\section*{Piecewise symmetric double Morse well: isotope dependence of the tunnelling splitting}

\subsection*{Problem}

In a model gate oxide, a hydrogen ion moves along the line between two equivalent, fixed oxygen sites. With $x=0$ halfway between the sites, its potential energy is
\begin{equation}
V(x)=D\left[1-e^{a(|x|-x_0)}\right]^2 ,\qquad D,a,x_0>0 .
\label{eq:V}
\end{equation}
The minima, of energy zero, lie at $x=\pm x_0$. The assumed parameters are $D=$ 200 meV and $a=$ 3 \AA$^{-1}$, and two half-separations are assumed in turn, $x_0=$ 0.6 \AA\ and $x_0=$ 0.8 \AA. The ion is either a proton of mass $\mu_{\mathrm p}=$ 1.00728 amu or a deuteron of mass $\mu_{\mathrm d}=$ 2.01355 amu. The potential is the same for both.

Find the splitting of the lowest doublet for each ion at each half-separation, and the ratio of the proton splitting to the deuteron splitting. Show how the splitting vanishes as $x_0$ grows at fixed $D$ and $a$.

\subsection*{Result}

Define, for levels with $E<D$,
\begin{equation}
\lambda=\frac{\sqrt{2\mu D}}{\hbar a},\qquad
z=2\lambda e^{a(|x|-x_0)},\qquad
z_0=2\lambda e^{-ax_0},\qquad
E=D-\frac{\hbar^2a^2s^2}{2\mu},\quad s>0 .
\label{eq:defs}
\end{equation}
On $x\ge 0$ the bound states are, up to normalisation,
\begin{equation}
\psi(z)=z^{s}e^{-z/2}\,U\!\left(s+\tfrac12-\lambda,\;2s+1,\;z\right),
\label{eq:psi}
\end{equation}
where $U$ is Tricomi's confluent hypergeometric function. The levels follow from
\begin{equation}
\psi(z_0)=0\ \ \text{(odd)},\qquad
\left.\frac{d\psi}{dz}\right|_{z_0}=0\ \ \text{(even)} .
\label{eq:cond}
\end{equation}
Let $s_n=\lambda-n-\tfrac12>0$ with $n=0,1,\dots$, and let $2\lambda$ be no integer. As $x_0\to\infty$ at fixed $D$, $a$ and $\mu$, one even and one odd level approach the Morse level $D-\hbar^2a^2s_n^2/(2\mu)$, and their splitting obeys
\begin{equation}
E_n^{\mathrm{odd}}-E_n^{\mathrm{even}}\simeq
\frac{2\hbar^2a^2s_n}{\mu}\,
\frac{\Gamma(2s_n+n+1)}{n!\,\Gamma(2s_n)\,\Gamma(2s_n+1)}\,
(2\lambda)^{2s_n}e^{-2as_nx_0} .
\label{eq:split}
\end{equation}
The sign $\simeq$ means that the ratio of the two sides tends to 1.

\subsection*{Proof}

\textbf{Wave function.} For $x>0$, $d/dx=az\,d/dz$. Since $e^{a(x-x_0)}=z/(2\lambda)$, the Schr\"odinger equation becomes
\begin{equation}
z^2\psi''+z\psi'=\left(\frac{z^2}{4}-\lambda z+s^2\right)\psi ,
\label{eq:ode}
\end{equation}
with primes for $d/dz$. Inserting $\psi=z^se^{-z/2}w$ gives Kummer's equation,
\begin{equation}
zw''+(2s+1-z)w'-\left(s+\tfrac12-\lambda\right)w=0 .
\label{eq:kummer}
\end{equation}
The solution $w=U$ behaves as $z^{\lambda-s-1/2}$ for $z\to\infty$, so that $\psi\sim z^{\lambda-1/2}e^{-z/2}$ decays. By \eqref{eq:ode}, $z$ times the Wronskian of two solutions is constant. Every solution independent of $\psi$ therefore grows as $z^{-\lambda-1/2}e^{z/2}$, and normalisability selects \eqref{eq:psi}.

\textbf{Matching.} The potential is even and one-dimensional bound levels are nondegenerate, so each state has definite parity. Because $V$ is finite and continuous at $x=0$, $\psi$ and $d\psi/dx$ are continuous there. An odd state thus has $\psi=0$ at the centre and an even state has $d\psi/dx=0$. As $dz/dx=az_0\ne0$ at $x=0^+$, these are the conditions \eqref{eq:cond}.

\textbf{Large separation.} For non-integer $2s$, the connection formula for $U$ gives
\begin{equation}
\psi=e^{-z/2}\left[A\,z^{-s}M\!\left(\tfrac12-s-\lambda,1-2s,z\right)
+B\,z^{s}M\!\left(s+\tfrac12-\lambda,1+2s,z\right)\right],
\label{eq:connect}
\end{equation}
\begin{equation}
A=\frac{\Gamma(2s)}{\Gamma(s+\frac12-\lambda)},\qquad
B=\frac{\Gamma(-2s)}{\Gamma(\frac12-s-\lambda)} ,
\label{eq:AB}
\end{equation}
where $M(\alpha,\beta,z)=1+O(z)$ is Kummer's function. As $z_0\to0$, the conditions \eqref{eq:cond} reduce to
\begin{equation}
A=\pm z_0^{2s}B\,[1+O(z_0)],
\label{eq:small}
\end{equation}
with the upper sign for even states and the lower sign for odd states. The right side tends to zero, so $s$ approaches a zero $s_n$ of $A$. Put $s=s_n+\delta$. To leading order $1/\Gamma(-n+\delta)=(-1)^nn!\,\delta$, hence
\begin{equation}
A=(-1)^nn!\,\Gamma(2s_n)\,\delta,\qquad
B=\frac{\Gamma(-2s_n)}{\Gamma(-2s_n-n)}
=(-1)^n\frac{\Gamma(2s_n+n+1)}{\Gamma(2s_n+1)} .
\label{eq:leading}
\end{equation}
Equation \eqref{eq:small} then yields
\begin{equation}
\delta=\pm\delta_n,\qquad
\delta_n=\frac{\Gamma(2s_n+n+1)}{n!\,\Gamma(2s_n)\Gamma(2s_n+1)}\,z_0^{2s_n} .
\label{eq:delta}
\end{equation}
Replacing $z_0^{2s}$ by $z_0^{2s_n}$ is justified because $\delta\ln z_0\to0$. The even state has the larger $s$ and so the lower energy. From \eqref{eq:defs}, the splitting is $(\hbar^2a^2/2\mu)\,4s_n\delta_n$, which is \eqref{eq:split}.

\subsection*{Numerical solution}

The energy unit $\varepsilon=\hbar^2a^2/(2\mu)$ and the parameter $\lambda=\sqrt{D/\varepsilon}$ are
\begin{itemize}
\item proton: $\varepsilon=$ 18.67 meV, $\lambda=$ 3.273;
\item deuteron: $\varepsilon=$ 9.342 meV, $\lambda=$ 4.627.
\end{itemize}
The roots of \eqref{eq:cond} nearest to $s_0=\lambda-\frac12$ are $s_{\mathrm e}$ for the even state and $s_{\mathrm o}$ for the odd state. They give
\begin{equation}
\Delta=E_0^{\mathrm{odd}}-E_0^{\mathrm{even}}
=\varepsilon\left(s_{\mathrm e}^2-s_{\mathrm o}^2\right).
\label{eq:Delta}
\end{equation}

\begin{center}
\begin{tabular}{llllll}
\hline
Ion & $x_0$ (\AA) & $z_0$ & $s_{\mathrm e}$ & $s_{\mathrm o}$ & $\Delta$ (meV)\\
\hline
proton & 0.6 & 1.08 & 2.7805018 & 2.7654695 & 1.56\\
deuteron & 0.6 & 1.53 & 4.1276670 & 4.1262686 & 0.108\\
proton & 0.8 & 0.594 & 2.7730616 & 2.7720875 & 0.101\\
deuteron & 0.8 & 0.839 & 4.1269475 & 4.1269258 & 0.00167\\
\hline
\end{tabular}
\end{center}

At $x_0=$ 0.6 \AA\ the proton doublet lies at 55.622 meV and 57.179 meV, and the deuteron doublet at 40.833 meV and 40.941 meV. All four levels lie below the central cusp, whose height is
\begin{equation}
V(0)=D\left(1-e^{-ax_0}\right)^2 ,
\label{eq:barrier}
\end{equation}
or 139.3 meV.

The ratio $\Delta_{\mathrm p}/\Delta_{\mathrm d}$ is 14.4 at $x_0=$ 0.6 \AA\ and 60.3 at $x_0=$ 0.8 \AA. Its growth follows the mass dependence of the exponent in \eqref{eq:split}. For $n=0$ the asymptotic decay rate of the splitting with $x_0$ is
\begin{equation}
2as_0=\frac{2\sqrt{2\mu D}}{\hbar}-a ,
\label{eq:rate}
\end{equation}
which equals 16.6 \AA$^{-1}$ for the proton and 24.8 \AA$^{-1}$ for the deuteron. The deuteron doublet therefore merges faster into its Morse level as the wells move apart. These splittings are those of the model with the assumed $D$, $a$ and $x_0$.

The splitting $\Delta$ of the lowest doublet is plotted on a logarithmic scale against $x_0$ at fixed $D=$ 200 meV and $a=$ 3 \AA$^{-1}$, both from the roots of \eqref{eq:cond} and from the asymptotic formula \eqref{eq:split} with $n=0$. It falls more steeply for the deuteron than for the proton. For both ions the asymptotic formula lies above the full result, and the two draw together as $x_0$ grows.

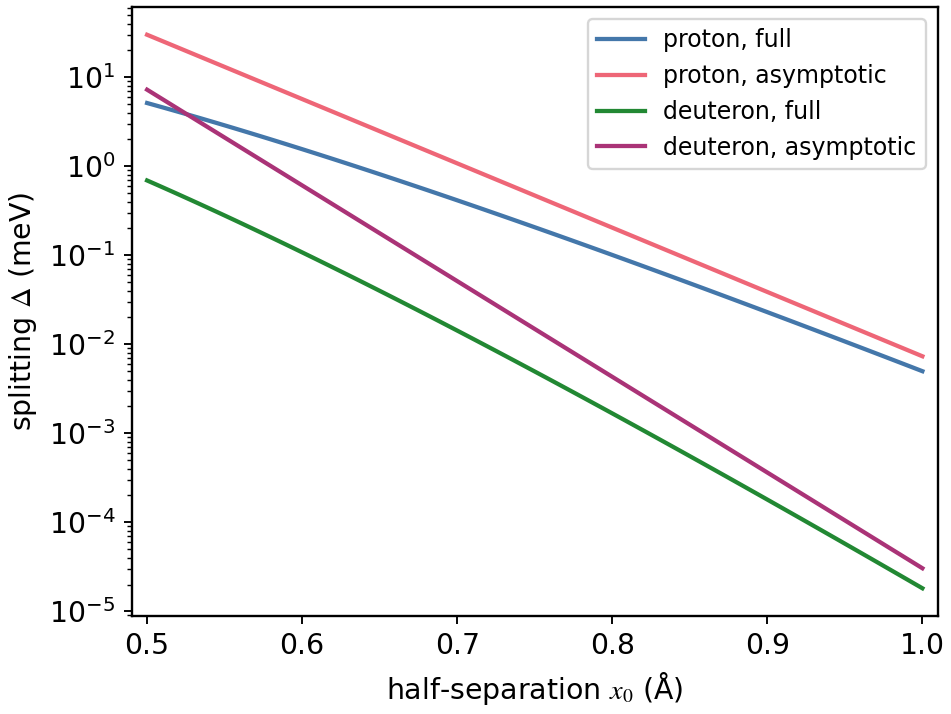

